Dear colleague,

The absorbed power and two field amplitudes in your 5.8 GHz chlorine plasma determine both the scale length $L$ of the electron density and the electron collision frequency $\nu$. Take these two runs, made for the exercise and rounded as data are, with independent standard errors.

| Quantity | Run A | Run B | Error |
|---|---|---|---|
| Field amplitude at the plasma edge, $E_0$ (kV/m) | 5.0 | 5.0 | 2% |
| Largest field amplitude, $E_p$ (kV/m) | 180 | 46 | 5% |
| Power per area absorbed in the density ramp, $S$ (kW/m²) | 3.7 | 3.5 | 3% |

**Model.** I assume cold electrons with linear response and uniform $\nu$, and immobile positive and negative ions. Fields vary as $e^{-i\omega t}$, and amplitudes are peak values. The electron density rises as $n=n_c(1+u)$, with $u=x/L$, from the edge $u=-1$ to $u=1$. The critical density is $n_c=\varepsilon_0m_e\omega^2/e^2$ = 4.17 × 10¹⁷ m⁻³. With $\delta=\nu/\omega$, the Drude permittivity is

$$\varepsilon=1-\frac{1+u}{1+i\delta}=\frac{-u+i\delta}{1+i\delta}.$$

Let the field be quasistatic, directed along $x$ and dependent on $x$ alone. Gauss's law then makes the displacement $D=\varepsilon_0\varepsilon E$ uniform. Since $\varepsilon=1$ at the edge, $|D|=\varepsilon_0E_0$ and

$$|E|^2=E_0^2\,\frac{1+\delta^2}{u^2+\delta^2}.$$

This peaks at $u=0$, with full width $2L\delta$ at half maximum. Integrating the heating $\tfrac12\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon\,|E|^2$ over the ramp gives

$$S=\frac{\omega L|D|^2}{2\varepsilon_0}\int_{-1}^{1}\frac{\delta(1+u)}{u^2+\delta^2}\,du=\frac{\omega L|D|^2}{\varepsilon_0}\arctan\frac1\delta.$$

The odd term integrates to zero. The linear form $\varepsilon=-x/L+i\nu/\omega$ yields the same integrand without that term, and hence the same $S$. As $\nu\to0$,

$$S\to\frac{\pi\omega L|D|^2}{2\varepsilon_0}.$$

The collision frequency drops out because the central heating grows as $1/\delta$ while the layer narrows as $\delta$.

**Inversion.** The measured ratio $r=E_0/E_p$ equals $\delta/\sqrt{1+\delta^2}$, so $\arctan(1/\delta)=\arccos r$ and

$$\nu=\frac{\omega r}{\sqrt{1-r^2}},\qquad L=\frac{S}{\varepsilon_0\omega E_0^2\arccos r}.$$

**Errors.** Treat $\omega$ as known and define $k=\delta/\arccos r$. Logarithmic differentiation gives

$$d\ln\nu=(1+\delta^2)(d\ln E_0-d\ln E_p),$$

$$d\ln L=d\ln S-(2-k)\,d\ln E_0-k\,d\ln E_p.$$

To first order, the independent relative errors $s_S$, $s_0$ and $s_p$ of $S$, $E_0$ and $E_p$ add in quadrature:

$$\frac{\sigma_\nu}{\nu}=(1+\delta^2)\sqrt{s_0^2+s_p^2},\qquad \frac{\sigma_L}{L}=\sqrt{s_S^2+(2-k)^2s_0^2+k^2s_p^2}.$$

| Inferred for the model | Run A | Run B |
|---|---|---|
| $\nu$ (ns⁻¹) | 1.01 ± 0.05 | 3.98 ± 0.22 |
| $L$ (mm) | 0.297 ± 0.015 | 0.297 ± 0.015 |
| $k$ | 0.018 | 0.075 |

The two lengths agree within their errors, although the collision frequencies differ by a factor of 3.9. The edge field contributes most to the error of $L$, so improve that measurement first.

You can estimate $L$ without the peak field by using the collisionless limit. That underestimates it by the fraction $(2/\pi)\arcsin r$, which is 1.8% in run A and 6.9% in run B.

For $\nu$ you do need the peak field. At fixed $L$ and $E_0$,

$$\frac{\partial\ln S}{\partial\ln\nu}=-\frac{k}{1+\delta^2}.$$

Even with both known, the 3% error of the power would give $\nu$ a first-order uncertainty of 1.7 times its own value in run A.

A plateau extends across the low collision frequencies when $S$ is plotted against $\nu$ at fixed $L$ = 0.297 mm and $E_0$ = 5.0 kV/m. Both runs lie close to the collisionless limit of 3.77 kW/m², so the power tells you much about $L$ and little about $\nu$. Only at $\nu=\omega$ has $S$ fallen to half that limit.

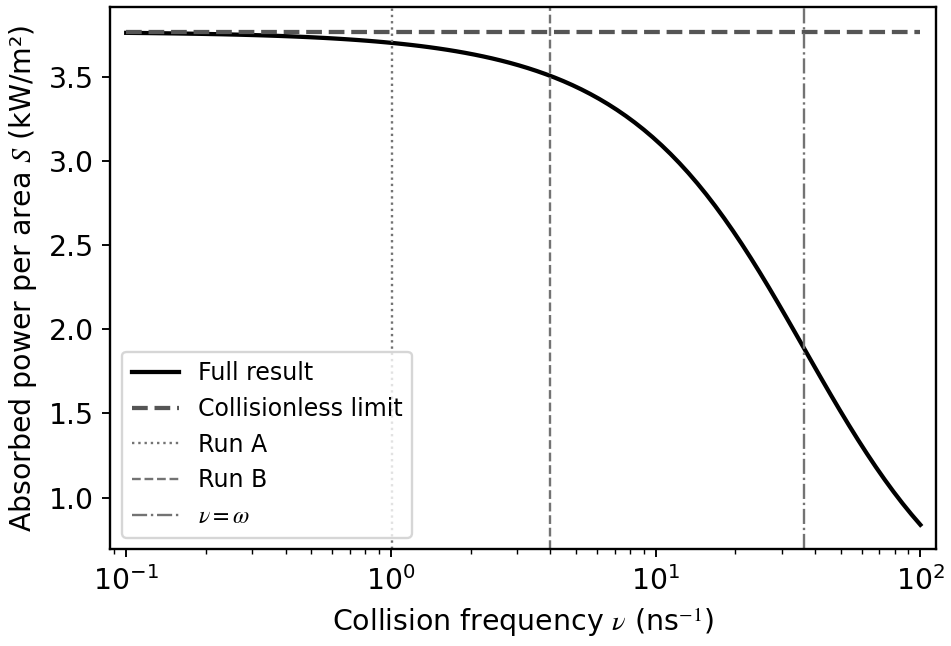

Best regards